# Hall sweep: flat, steady and wrong

I have just calculated what a Hall measurement reports for the electron density of a thin sheet when the analysis sets the Hall factor $r$ to 1, as if all electrons had the same relaxation time $\tau$. In my model $\tau\propto E^s$, with $E$ the electron's energy. The model is a classical, dilute electron gas in one parabolic band.

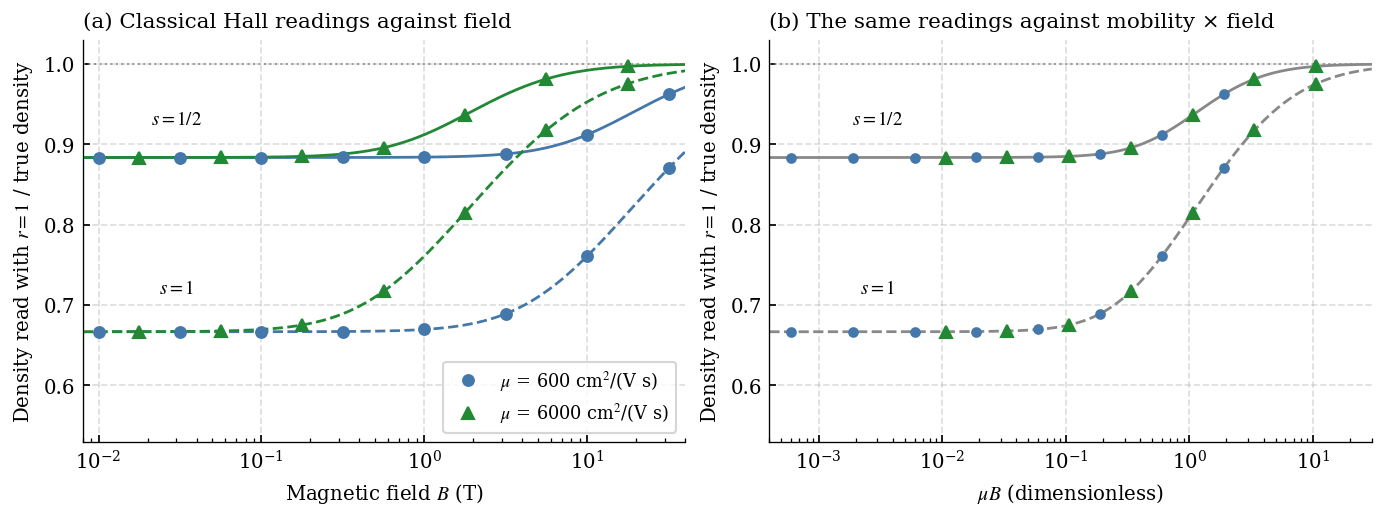

Below 0.1 T in panel (a), every curve is almost level, yet none lies on the dotted line. A steady reading over a decade of field says nothing about whether it is right. What ends the plateau?

## Testing a shift

The green curves look like the blue ones moved left. My guess is that the field acts only through how far an electron turns between collisions, which is set by $\mu B$, mobility times field.

Quick test on the dashed pair: green reaches 0.9 near 4.5 T. With $\mu=0.6\ \mathrm{m^2/(V\,s)}$,

$$\mu B\approx0.6\times4.5=2.7.$$

Blue has a tenth of the mobility, so it should need

$$B\approx2.7/0.06=45\ \mathrm{T}.$$

That is just beyond the right edge of (a), where dashed blue is indeed still slightly short of 0.9. In (b), blue and green points fall on one curve for each $s$.

## What each setting does

- **Mobility** slides a curve along the logarithmic field axis without changing its shape or height.
- **The exponent $s$** sets the plateau's height and the $\mu B$ at which it ends, lower for $s=1$ than for $s=1/2$. Long-lived electrons turn further and count extra in the Hall signal, so the density reads low. One over the height at the left edge of (a) is the $r$ I should have used.
- **Field** removes the error once $\mu B$ is well above 1. Electrons then circle many times between collisions and drift sideways at the same speed, whatever their $\tau$.

So for the blue sample, a sweep stopping at 1 T can't tell me which $s$ I have: either way I'd record a nearly constant density. Going to much higher fields has its own catch, since Landau quantisation, absent from this model, may set in.